# Charged fraction of interstitial O₂ in contact with an electron reservoir

## Result

Interstitial $\mathrm{O_2}$ in silica exchanges electrons with a reservoir of Fermi level $E_F$ at temperature $T$:

$$\mathrm{O_2}+e^-\rightleftharpoons \mathrm{O_2^-}.$$

At electronic equilibrium the ratio of the two concentrations is

$$r\equiv\frac{[\mathrm{O_2^-}]}{[\mathrm{O_2}]}=g\,\zeta\,\exp\!\left(\frac{E_F-E_t}{kT}\right),\qquad g=\frac{g_-}{g_0},\qquad \zeta=\frac{Z_-}{Z_0}. \tag{1}$$

Here $E_t$ is the 0/− transition level obtained from first-principles total energies, $g$ is the ratio of electronic degeneracies, and $\zeta$ is the ratio of vibrational partition functions. The charged fraction of all interstitial molecules is

$$f=\frac{[\mathrm{O_2^-}]}{[\mathrm{O_2}]+[\mathrm{O_2^-}]}=\frac{r}{1+r}. \tag{2}$$

If the electric field vanishes and charge exchange is fast compared with diffusion, the total concentration $c=[\mathrm{O_2}]+[\mathrm{O_2^-}]$ obeys Fick's law with the mean diffusivity

$$\bar D=\frac{D_0+r\,D_-}{1+r}=(1-f)D_0+f D_-, \tag{3}$$

where $D_0$ and $D_-$ are the diffusivities of the neutral molecule and of the ion.

## Premises and conventions

1. **Sites.** Silica offers equivalent interstitial sites. Each is empty, holds one $\mathrm{O_2}$, or holds one $\mathrm{O_2^-}$. Molecules on different sites do not interact.
2. **Energies.** $E_0$ and $E_-$ are the static total energies of silica with the neutral molecule and with the ion, each in its own relaxed structure, relative to silica with the site empty. They contain no vibrational energy. The energy of the added electron and $E_F$ are counted from one common zero.
3. **Transition level.** $E_t$ is the Fermi level at which the two charge states have equal static formation energy. Adding an electron from the reservoir costs $-E_F$, so the condition is $E_0=E_--E_t$, or
$$E_t=E_--E_0. \tag{4}$$
4. **Reservoir.** $T$ and $E_F$ are uniform and are not changed by the exchange.
5. **Transport.** The molecules are dilute, their diffusivities are uniform and independent of concentration, and the Einstein relation holds. Charge exchange conserves the number of molecules, and no other reaction occurs inside the oxide.

The elementary charge $e$ is positive and $k$ is Boltzmann's constant.

## Proof of the concentration ratio

Let $\mu$ be the chemical potential of neutral $\mathrm{O_2}$. An empty site has statistical weight 1. A site with a neutral molecule has weight

$$w_0=g_0Z_0\,e^{(\mu-E_0)/kT}.$$

A site with an ion has taken one molecule and one electron from their reservoirs, so its weight is

$$w_-=g_-Z_-\,e^{(\mu+E_F-E_-)/kT}.$$

The grand partition function of the site is $\Xi=1+w_0+w_-$. The probabilities of the two occupied states are $w_0/\Xi$ and $w_-/\Xi$. Multiplying both by the same site density gives the concentrations, and in their ratio the site density, $\Xi$ and $\mu$ cancel:

$$\frac{[\mathrm{O_2^-}]}{[\mathrm{O_2}]}=\frac{w_-}{w_0}=\frac{g_-Z_-}{g_0Z_0}\exp\!\left(\frac{E_F-(E_--E_0)}{kT}\right).$$

With (4) this is (1). Since $\mu$ has cancelled, $r$ does not depend on the oxygen pressure at fixed $T$, $E_F$ and $E_t$. Dividing numerator and denominator of the charged fraction by $[\mathrm{O_2}]$ gives (2).

Two consequences follow.

**Equal populations.** Setting $r=1$ in (1) gives

$$E_F=E_t-kT\ln(g\zeta). \tag{5}$$

The Fermi level of equal populations therefore coincides with $E_t$ when $g\zeta=1$.

**Free-energy level.** Define $E_t^{\ast}=E_t-kT\ln\zeta$. Then (1) becomes $r=g\exp[(E_F-E_t^{\ast})/kT]$. The form with the degeneracy ratio alone thus requires either $\zeta=1$ or a level that already contains the vibrational free energy. Including that free energy in the level and also keeping $\zeta$ would count it twice.

## The two prefactors

**Electronic degeneracy.** The neutral molecule is taken as a spin triplet without orbital degeneracy, so $g_0=3$. The ion is taken as a spin doublet with two possible orbital states, which the surrounding cage splits by an energy $\Delta\ge 0$. Spin–orbit coupling and all higher electronic states are left out, and both orbital states have the same vibrational partition function. With $E_-$ referring to the lower orbital state, the sum over the four electronic states gives

$$g_-=2\left(1+e^{-\Delta/kT}\right),\qquad g=\frac{2}{3}\left(1+e^{-\Delta/kT}\right). \tag{6}$$

For $\Delta=0$ this is $4/3$. For $\Delta/kT\to\infty$ it tends to $2/3$.

**Vibration.** Let the molecular stretch be harmonic, with quantum $\hbar\omega_0$ in the neutral state and $\hbar\omega_-$ in the ion, and let the partition functions of all other modes cancel in the ratio. The static energies exclude the zero-point energy, so the vibrational sum must include it:

$$Z_i=\sum_{n=0}^{\infty}e^{-(n+1/2)\hbar\omega_i/kT}
=\frac{e^{-\hbar\omega_i/2kT}}{1-e^{-\hbar\omega_i/kT}}
=\frac{1}{2\sinh(\hbar\omega_i/2kT)}.$$

The ratio is

$$\zeta=\frac{\sinh(\hbar\omega_0/2kT)}{\sinh(\hbar\omega_-/2kT)}. \tag{7}$$

Because $\sinh$ increases with its argument, a softer stretch in the ion, $\omega_-<\omega_0$, gives $\zeta>1$ and raises the charged fraction.

## Proof of the mean diffusivity

Write $c_0=[\mathrm{O_2}]$ and $c_-=[\mathrm{O_2^-}]$. It is useful to keep an electric potential $\varphi(x)$ at first, because this shows which term the absence of drift removes. The ion has the potential energy $U=-e\varphi$. The neutral molecule has none, so the local transition level is $E_t(x)=E_t^{(0)}+U(x)$, with $E_t^{(0)}$ uniform.

The fluxes are

$$J_0=-D_0\frac{dc_0}{dx},\qquad
J_-=-D_-\frac{dc_-}{dx}-\frac{D_-}{kT}\,c_-\frac{dU}{dx}. \tag{8}$$

The last term is the drift flux: mobility $D_-/kT$ times force $-dU/dx$ times concentration.

Fast exchange keeps $c_-=r(x)c_0$ at every point. With uniform $E_F$, $T$, $g$ and $\zeta$, differentiation of (1) gives

$$\frac{dr}{dx}=-\frac{r}{kT}\frac{dU}{dx}.$$

Insert both relations into $J_-$:

$$J_-=-D_-\left(r\frac{dc_0}{dx}-\frac{r c_0}{kT}\frac{dU}{dx}\right)-\frac{D_-}{kT}\,r c_0\frac{dU}{dx}=-r D_-\frac{dc_0}{dx}.$$

The two field terms cancel, and the total flux is

$$J=J_0+J_-=-(D_0+rD_-)\frac{dc_0}{dx}. \tag{9}$$

Now express this through the total concentration. From $c_0=c/(1+r)$,

$$\frac{dc_0}{dx}=\frac{1}{1+r}\frac{dc}{dx}-\frac{c}{(1+r)^2}\frac{dr}{dx}
=\frac{1}{1+r}\left(\frac{dc}{dx}+\frac{f c}{kT}\frac{dU}{dx}\right).$$

Hence

$$J=-\bar D\frac{dc}{dx}-\frac{\bar D f}{kT}\,c\,\frac{dU}{dx}, \tag{10}$$

with $\bar D$ as in (3). If the field vanishes, $dU/dx=0$. Then $r$ is uniform, the second term disappears, and $J=-\bar D\,dc/dx$. This proves (3).

The relative change of the diffusivity follows directly:

$$1-\frac{\bar D}{D_0}=f\left(1-\frac{D_-}{D_0}\right)\le f. \tag{11}$$

The inequality uses $D_-\ge 0$. Even an immobile ion lowers the mean diffusivity by no more than the charged fraction.

## What fast exchange means

Let a neutral molecule capture an electron at rate $k_c$ and an ion lose it at rate $k_e$, both uniform. At equilibrium $k_cc_0=k_ec_-$, so $k_c/k_e=r$. Without a field,

$$\begin{aligned}
\frac{\partial c_0}{\partial t}&=D_0\frac{\partial^2c_0}{\partial x^2}-k_cc_0+k_ec_-,\\
\frac{\partial c_-}{\partial t}&=D_-\frac{\partial^2c_-}{\partial x^2}+k_cc_0-k_ec_-.
\end{aligned}$$

For a disturbance proportional to $e^{\lambda t}\sin qx$, a nonzero solution requires a vanishing determinant. With $K=k_c+k_e$ this reads

$$\lambda^2+\left[K+(D_0+D_-)q^2\right]\lambda+D_0D_-q^4+(k_eD_0+k_cD_-)q^2=0. \tag{12}$$

At $q=0$ the roots are $0$ and $-K$. The first conserves the number of molecules and describes diffusion. Since the roots are distinct there, it has the expansion $\lambda=-Aq^2+Bq^4+\dots$ The terms of order $q^2$ and $q^4$ in (12) give

$$A=\frac{k_eD_0+k_cD_-}{K}=\bar D,$$

$$B=\frac{(D_0-\bar D)(\bar D-D_-)}{K}=\frac{f(1-f)(D_0-D_-)^2}{K}. \tag{13}$$

The last form uses $D_0-\bar D=f(D_0-D_-)$ and $\bar D-D_-=(1-f)(D_0-D_-)$. The leading term confirms (3) by a route that does not assume local equilibrium.

The rate equation for $c_0$ also gives the concentration ratio within this mode:

$$\frac{c_-}{c_0}=\frac{\lambda+D_0q^2+k_c}{k_e}
=r\left[1+\frac{(D_0-D_-)q^2}{K}+\dots\right]. \tag{14}$$

Here $k_c=fK$ was used. Exchange is therefore fast when $D_0q^2$ and $D_-q^2$ are small compared with $K$. For an oxide of thickness $d$ with fixed concentrations at both faces, the slowest disturbance has $q=\pi/d$.

## Steady flux through an oxide

Let $x=0$ be the silicon face, where both species are consumed and their concentrations vanish. Let the gas fix the neutral concentration $c_0^{\ast}$ at the outer face $x=d$. In steady state and without a field, (9) makes $c_0$ linear, $c_0=c_0^{\ast}x/d$, and the flux towards silicon is

$$|J|=\frac{(D_0+rD_-)c_0^{\ast}}{d}=\frac{\bar D\,(1+r)c_0^{\ast}}{d}. \tag{15}$$

Relative to the flux of neutral molecules alone, this is larger by the factor $1+rD_-/D_0$. Charging can lower $\bar D$ and still raise the flux, because it also raises the total concentration at the outer face from $c_0^{\ast}$ to $(1+r)c_0^{\ast}$.

The ions themselves produce a field. For the profile $c_-=rc_0^{\ast}x/d$, oxide permittivity $\varepsilon\varepsilon_0$ and zero field at the silicon face, Gauss's law gives a field of magnitude $erc_0^{\ast}x^2/(2d\varepsilon\varepsilon_0)$. Its integral over the oxide is the potential difference

$$\delta\varphi=\frac{e\,r\,c_0^{\ast}d^2}{6\,\varepsilon\varepsilon_0}. \tag{16}$$

The field of the ions leaves $r$ nearly uniform if $e\,\delta\varphi\ll kT$.

## Numerical illustration

Consider $\mathrm{O_2}$ in silica near heavily boron-doped silicon at 800 °C, with $E_t$ lying 0.8 eV above $E_F$. The temperature is 1073.15 K and $kT$ is 92.5 meV. The remaining parameters define a model oxide:

- assumed orbital splitting $\Delta$ of 0.4 eV;
- assumed stretch quanta of 190 meV for the neutral molecule and 140 meV for the ion;
- assumed diffusivities $D_0$ of 10⁻⁹ cm²/s and $D_-$ of 10⁻¹⁰ cm²/s;
- assumed thickness $d$ of 10 nm and assumed exchange rate $K$ of 10⁶ s⁻¹;
- assumed neutral concentration $c_0^{\ast}$ of 5 × 10¹⁶ cm⁻³ and assumed relative permittivity $\varepsilon$ of 3.9.

**Charged fraction.** Equation (6) gives $g$ = 0.675, and (7) gives $\zeta$ = 1.46. Their product is 0.989. The exponent $(E_F-E_t)/kT$ is −8.65, with a Boltzmann factor of 1.75 × 10⁻⁴. Thus

$r$ = 1.73 × 10⁻⁴ and $f$ = 1.73 × 10⁻⁴.

By (5), the Fermi level would have to rise by 0.801 eV relative to $E_t$ for the two charge states to be equally populated.

The charged fraction is close to one when $E_t$ lies well below $E_F$, and falls nearly exponentially once $E_t$ lies several $kT$ above it, more steeply at lower temperature. The curves show $f$ from (2) against $E_t-E_F$ at three temperatures, with $\Delta$ fixed at 0.4 eV and the stretch quanta at 190 meV and 140 meV. The vertical line marks the level separation of the model oxide, 0.8 eV, where heating raises the charged fraction but leaves it small.

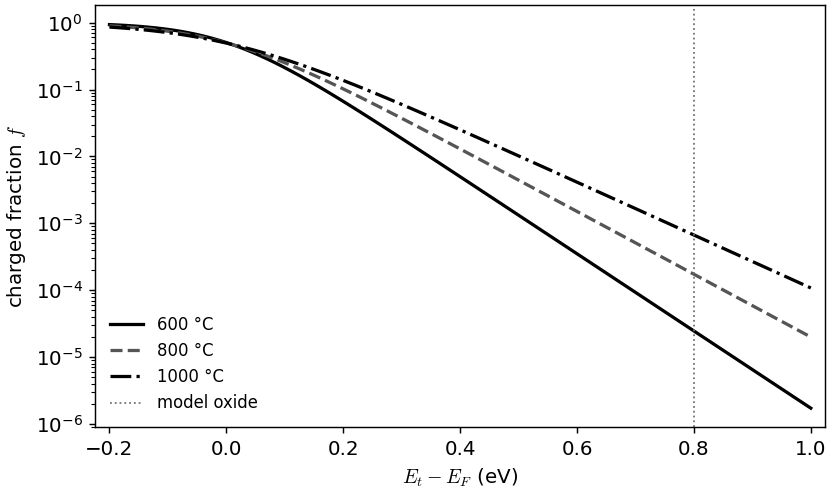

**Transport.** By (11), the mean diffusivity lies below $D_0$ by a relative amount of 1.56 × 10⁻⁴. By (15), the steady flux at fixed $c_0^{\ast}$ exceeds the neutral flux by a relative amount of 1.73 × 10⁻⁵. The ions would carry as much flux as the neutral molecules if $D_-/D_0$ were $1/r$, which is 5780.

**Premises.** For $q=\pi/d$, the first-order relative departure from local charge equilibrium in (14) is 0.00888. Equation (16) gives $\delta\varphi$ = 6.69 × 10⁻⁷ V, so that $e\,\delta\varphi/kT$ is 7.24 × 10⁻⁶. In this model oxide, interstitial oxygen is therefore predominantly neutral, and neutral molecules carry most of its flux.